# Relaxation at a common spin temperature: the Hebel–Slichter–Gorter formula

## Premises and conventions

I take a spin system with a time-independent Hamiltonian $H$, eigenstates $|n\rangle$ and energies $E_n$, $n=1,\dots,D$, not all equal. It is in contact with a lattice at temperature $T_L$, and I write $\beta_L=1/k_BT_L$. Every double sum runs over ordered pairs $(n,m)$, so each pair of states appears twice. By a constant shift I place the zero of energy so that

$$\operatorname{Tr}H=\sum_n E_n=0. \tag{1}$$

**P1. Rate equation.** The populations $p_n$ obey

$$\frac{dp_n}{dt}=\sum_m\left(p_mW_{m\to n}-p_nW_{n\to m}\right)+S_n . \tag{2}$$

Here $W_{n\to m}$ is the constant probability per unit time that the lattice takes the spins from $n$ to $m$. The term $S_n$ describes spin–spin processes, which conserve probability and spin energy: $\sum_nS_n=0$ and $\sum_nE_nS_n=0$.

**P2. Lattice in equilibrium.** The lattice stays at $T_L$, and its rates obey detailed balance,

$$e^{-\beta_LE_n}W_{n\to m}=e^{-\beta_LE_m}W_{m\to n}. \tag{3}$$

**P3. Spin temperature.** The spin–spin processes are so fast compared with the lattice rates that at every instant

$$p_n=\frac{e^{-\beta E_n}}{Z},\qquad Z=\sum_ne^{-\beta E_n}, \tag{4}$$

with a single parameter $\beta(t)=1/k_BT_s(t)$.

**P4. High temperature.** For all levels $|\beta E_n|\ll1$ and $|\beta_LE_n|\ll1$, and I work to first order in these quantities.

## Step 1: the energy as a function of spin temperature

Under P3 one unknown, $\beta(t)$, remains, so I need one equation. I choose the equation for the mean energy $U=\sum_np_nE_n$, because the unspecified term $S_n$ drops out of it by P1.

Differentiating (4) and using $d\ln Z/d\beta=-U$ gives $dp_n/d\beta=-(E_n-U)p_n$. I multiply by $E_n$, sum over $n$ and apply the chain rule:

$$\frac{dU}{dt}=-\sigma^2\,\frac{d\beta}{dt},\qquad \sigma^2=\sum_np_nE_n^2-U^2 . \tag{5}$$

The variance $\sigma^2$ is positive at finite $\beta$, since the energies are not all equal.

## Step 2: the energy supplied by the lattice

Multiplying (2) by $E_n$ and summing gives a second expression for the same derivative:

$$\frac{dU}{dt}=\sum_{n,m}E_n\left(p_mW_{m\to n}-p_nW_{n\to m}\right).$$

The bracket changes sign when I exchange the labels $n$ and $m$. Averaging the sum with its relabelled copy therefore gives

$$\frac{dU}{dt}=-\frac12\sum_{n,m}\Delta_{nm}\left(p_nW_{n\to m}-p_mW_{m\to n}\right),\qquad \Delta_{nm}=E_n-E_m . \tag{6}$$

Each term is the net flow from $n$ to $m$ times the energy that the spins lose in that transition. The factor $1/2$ compensates for counting each pair twice.

## Step 3: detailed balance

I define the symmetric rate as the geometric mean

$$W_{nm}=W_{mn}=\sqrt{W_{n\to m}W_{m\to n}} .$$

By (3) the ratio $W_{n\to m}/W_{m\to n}$ of a connected pair is $e^{\beta_L\Delta_{nm}}$. The product and the ratio together fix both rates:

$$W_{n\to m}=W_{nm}\,e^{\beta_L\Delta_{nm}/2},\qquad W_{m\to n}=W_{nm}\,e^{-\beta_L\Delta_{nm}/2}.$$

The populations (4) split in the same way:

$$p_n=\sqrt{p_np_m}\;e^{-\beta\Delta_{nm}/2},\qquad p_m=\sqrt{p_np_m}\;e^{\beta\Delta_{nm}/2}.$$

The net flow is then

$$p_nW_{n\to m}-p_mW_{m\to n}=-2W_{nm}\sqrt{p_np_m}\,\sinh\frac{(\beta-\beta_L)\Delta_{nm}}{2}.$$

I insert this in (6) and equate the result to (5):

$$\frac{d\beta}{dt}=-\frac{1}{\sigma^2}\sum_{n,m}W_{nm}\sqrt{p_np_m}\;\Delta_{nm}\sinh\frac{(\beta-\beta_L)\Delta_{nm}}{2}. \tag{7}$$

Equation (7) rests on P1–P3. Every nonzero term of its sum has the sign of $\beta-\beta_L$. Hence $\beta$ moves monotonically toward $\beta_L$, provided the lattice connects at least one pair of states of different energy.

## Step 4: the high-temperature limit

I now apply P4, holding the $W_{nm}$ fixed at their values for the actual lattice temperature. The hyperbolic sine is already of first order, so I replace it by its argument and take the other factors at zeroth order. At that order $p_n=1/D$, and (1) makes $U$ vanish, so

$$\sqrt{p_np_m}\to\frac1D,\qquad \sigma^2\to\frac1D\sum_nE_n^2 .$$

The factors $1/D$ cancel in (7), and I obtain the **Hebel–Slichter–Gorter formula**:

$$\boxed{\;\frac{d\beta}{dt}=-\frac{\beta-\beta_L}{T_1},\qquad \frac1{T_1}=\frac12\,\frac{\sum_{n,m}W_{nm}(E_n-E_m)^2}{\sum_nE_n^2}\;} \tag{8}$$

Its range of validity is P1–P4 with the convention (1). For another zero of energy, $E_n$ in the denominator is to be measured from the mean of the spectrum; the numerator is unaffected by a shift.

Since $T_1$ does not depend on $\beta$, the solution is a single exponential:

$$\beta(t)=\beta_L+\left[\beta(0)-\beta_L\right]e^{-t/T_1}. \tag{9}$$

To first order $U=-\beta\sum_nE_n^2/D$, so the energy relaxes with the same time constant.

## Step 5: a form without eigenstates

To evaluate (8) I specify a weak coupling $\hbar\sum_qF_qA_q$. The $A_q$ are dimensionless Hermitian spin operators. The $F_q$ are mutually uncorrelated Hermitian lattice operators of zero mean, with correlation times short compared with $T_1$. The golden rule gives

$$W_{n\to m}=\sum_q|\langle m|A_q|n\rangle|^2J_q(\Delta_{nm}/\hbar),\qquad J_q(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\langle F_q(t)F_q(0)\rangle\,dt .$$

For a thermal lattice the Kubo–Martin–Schwinger relation $J_q(-\omega)=e^{-\beta_L\hbar\omega}J_q(\omega)$ holds, and these rates satisfy (3).

I add the premise of a flat spectrum: at all transition frequencies I replace $\sqrt{J_q(\omega)J_q(-\omega)}$ by $J_q\equiv J_q(0)$. Then

$$W_{nm}=\sum_qJ_q\,|\langle n|A_q|m\rangle|^2 . \tag{10}$$

Because $\langle n|[H,A_q]|m\rangle=\Delta_{nm}\langle n|A_q|m\rangle$ and $\Delta_{mn}=-\Delta_{nm}$, the sum $\sum_{n,m}\Delta_{nm}^2|\langle n|A_q|m\rangle|^2$ equals $-\operatorname{Tr}[H,A_q]^2$. Equation (8) becomes

$$\frac1{T_1}=-\frac{\sum_qJ_q\operatorname{Tr}\left([H,A_q]^2\right)}{2\operatorname{Tr}H^2}, \tag{11}$$

and I may take the traces in any basis.

## Step 6: spin 3/2 at a cubic site

I model $^7$Li in LiF by an assumed spin $I=3/2$ with gyromagnetic ratio $\gamma>0$ on each cation site of the rock-salt lattice. The model contains no other spins, and the lattice acts on each site independently. I therefore apply (2) to the four single-spin populations, and P4 becomes a condition on the Zeeman energy of one spin.

A static electric field gradient is a symmetric traceless tensor. Cubic symmetry makes such a tensor proportional to the unit tensor, hence zero. In a field $B$ along the unit vector $\mathbf b$ I thus have

$$H=-\hbar\omega_0\,\mathbf b\cdot\mathbf I,\qquad E_M=-\hbar\omega_0M,\qquad \sum_ME_M^2=5(\hbar\omega_0)^2,$$

with $\omega_0=\gamma B$ and $M=\pm\tfrac12,\pm\tfrac32$.

I take the dipolar coupling between spins to be small compared with $\omega_0$, leave its energy out of $H$, and keep its flip-flops as the source of $S_n$. The levels are equally spaced, so a flip-flop $(M,M'+1)\leftrightarrow(M+1,M')$ conserves energy and has the same rate in both directions. For uncorrelated spins these processes balance when $p_Mp_{M'+1}=p_{M+1}p_{M'}$. The ratio $p_{M+1}/p_M$ is then independent of $M$, which is the distribution (4).

I let the lattice couple through the five quadrupole operators, written in the cube axes:

$$A_1=\frac{3I_z^2-I(I+1)}{\sqrt3},\qquad A_2=I_x^2-I_y^2,$$

$$A_3=I_xI_y+I_yI_x,\qquad A_4=I_yI_z+I_zI_y,\qquad A_5=I_zI_x+I_xI_z .$$

Cubic rotations transform $A_1,A_2$ orthogonally into each other and permute $A_3,A_4,A_5$ up to signs. Cubic symmetry therefore leaves two spectral densities, $J_1=J_2=J_E$ and $J_3=J_4=J_5=J_T$.

For $\mathbf b$ along $z$, the ladder elements $\langle M+1|I_+|M\rangle=\sqrt3,\,2,\,\sqrt3$ give every nonzero off-diagonal element of the $A_q$ a squared modulus of 3. The operators $A_4$ and $A_5$ connect $\pm\tfrac32\leftrightarrow\pm\tfrac12$, while $A_2$ and $A_3$ connect $\pm\tfrac32\leftrightarrow\mp\tfrac12$. No other pair is connected. By (10) the rates for $|\Delta M|=1$ and $|\Delta M|=2$ are

$$W_1=6J_T,\qquad W_2=3(J_E+J_T). \tag{12}$$

There are two pairs of each kind, with energy differences $\hbar\omega_0$ and $2\hbar\omega_0$. Equation (8) gives

$$\frac1{T_1}=\frac{2W_1+8W_2}{5}=\frac{12}{5}\left(2J_E+3J_T\right). \tag{13}$$

For a general field direction the numerator of (11) is a quadratic form in $\mathbf b$ that is invariant under cubic rotations. It is therefore proportional to $\mathbf b\cdot\mathbf b=1$, and the denominator is constant. The last member of (13) thus holds for every orientation of the crystal.

To isolate the effect of P3, I set $S_n=0$ and keep the field along $z$. Let $\delta p_M$ be the departures from equilibrium, with $u_3=\delta p_{3/2}-\delta p_{-3/2}$ and $u_1=\delta p_{1/2}-\delta p_{-1/2}$. To first order in the sense of P4, equation (2) gives

$$\frac{d}{dt}(u_3-u_1)=-2W_1(u_3-u_1),\qquad \frac{d}{dt}(u_3+u_1)=-2W_2(u_3+u_1).$$

The energy departure is $\delta U=-\hbar\omega_0\left[(u_3+u_1)+\tfrac12(u_3-u_1)\right]$. A start from a spin temperature has $u_3=3u_1$, so

$$\frac{\delta U(t)}{\delta U(0)}=\frac15e^{-2W_1t}+\frac45e^{-2W_2t}.$$

The initial decay rate of this sum equals (13). The flip-flops maintain $u_3=3u_1$ and thereby keep that rate in force throughout the recovery.

## Numerical illustration: a phonon model for ⁷Li in LiF

I assume $F_q=g_q\left(\epsilon_q^2-\langle\epsilon_q^2\rangle\right)$, where the $\epsilon_q$ are independent harmonic strains and $g_q$ is $g_E$ or $g_T$. Each strain is carried by one Debye branch with one mode per atom. With eight atoms of mean mass $\bar m$ in a cubic cell of edge $a$, the cutoff frequency, cutoff wave number and sound speed are

$$\omega_D=\frac{k_B\Theta_D}{\hbar},\qquad k_D=\frac{(48\pi^2)^{1/3}}{a},\qquad v=\frac{\omega_D}{k_D}.$$

In a crystal of $N_a$ atoms a mode has zero-point mean-square displacement $\hbar/(2N_a\bar m\omega)$, and I take its strain to be $\omega/v$ times its displacement. Summing with the mode density $3N_a\omega^2/\omega_D^3$ gives the strain correlation

$$C(t)=\int_0^{\omega_D}s(\omega)\left[(N+1)e^{-i\omega t}+Ne^{i\omega t}\right]d\omega,\qquad s(\omega)=\frac{3\hbar\omega^3}{2\bar mv^2\omega_D^3},$$

where $N=1/(e^{\beta_L\hbar\omega}-1)$. Wick's theorem for a harmonic lattice gives $\langle F_q(t)F_q(0)\rangle=2g_q^2C(t)^2$. In the time integral of $C^2$, each of the two cross terms produces $2\pi\delta(\omega-\omega')$, while the terms in $\omega+\omega'$ contribute nothing. With $x=\omega/\omega_D$ I find

$$J_q=8\pi g_q^2\int_0^{\omega_D}s^2N(N+1)\,d\omega=\frac{18\pi g_q^2}{\omega_D}\left(\frac{\hbar\omega_D}{\bar mv^2}\right)^2K,\qquad K=\int_0^1\frac{x^6\,dx}{4\sinh^2(x\Theta_D/2T_L)}. \tag{14}$$

For LiF I use the compiled values $a$ = 4.028 Å (room temperature; *Compression behavior of lithium fluoride*, NSF PAR) and $\Theta_D$ = 732 K (Råsander 2015). The given atomic masses are 7 and 19 amu, and the conditions are $T_L$ = 300 K and $B$ = 1 T. The assumed model parameters are $\gamma/2\pi$ = 16.5 MHz/T, $g_E/2\pi$ = 500 kHz and $g_T/2\pi$ = 200 kHz, so the rates below belong to the model.

| Quantity | Value |
|---|---|
| $\omega_D$ | 9.58 × 10¹³ s⁻¹ |
| $v$ | 4950 m/s |
| $K$ | 0.0240 |
| $J_E$, from (14) | 5.09 × 10⁻⁵ s⁻¹ |
| $J_T$, from (14) | 8.15 × 10⁻⁶ s⁻¹ |
| $W_1$, from (12) | 4.89 × 10⁻⁵ s⁻¹ |
| $W_2$, from (12) | 1.77 × 10⁻⁴ s⁻¹ |

Equation (13) then gives **$T_1$ = 3300 s**.

I compare these scales with the premises. For P4, $\beta_L\hbar\omega_0$ = 2.64 × 10⁻⁶ is small, and for the flat spectrum so is $\omega_0/\omega_D$ = 1.08 × 10⁻⁶. As the scale of the flip-flop rate I take the dipolar coupling $d=\mu_0\hbar\gamma^2/4\pi r^3$ of nearest lithium neighbours at $r=a/\sqrt2$, which is 4910 s⁻¹. The ratio $d/\omega_0$ = 4.73 × 10⁻⁵ is small, as the Zeeman form of $H$ requires, and the product $d\,T_1$ = 1.62 × 10⁷ is large, as P3 requires.

The energy departure $\delta U(t)/\delta U(0)$ is plotted on a logarithmic scale, with and without flip-flops, for the model rates at $T_L$ = 300 K, the field along $z$ and a start from a spin temperature. The two curves leave with the same slope, but only with flip-flops does the decay remain a single exponential with $T_1$ = 3300 s. For $S_n=0$ it slows and approaches the term $\tfrac15e^{-2W_1t}$, whose time constant is $1/(2W_1)$ = 1.02 × 10⁴ s.

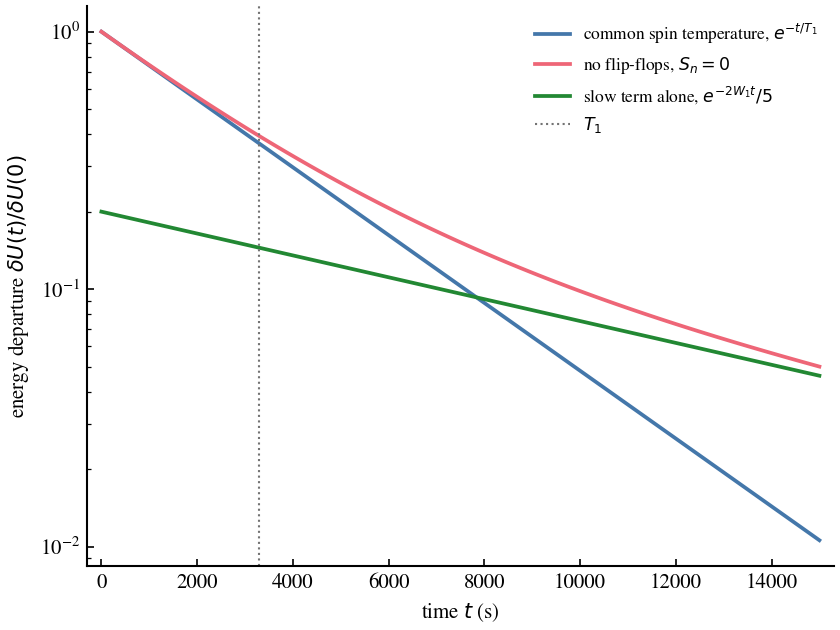

Finally I start from saturation, $\beta(0)=0$. The magnetization along the field is proportional to $U$ and hence to $\beta$. By (9), after 600 s it has regained 16.6 % of its equilibrium value, and the spin temperature of the model is $T_s=T_L/(1-e^{-t/T_1})$ = 1800 K.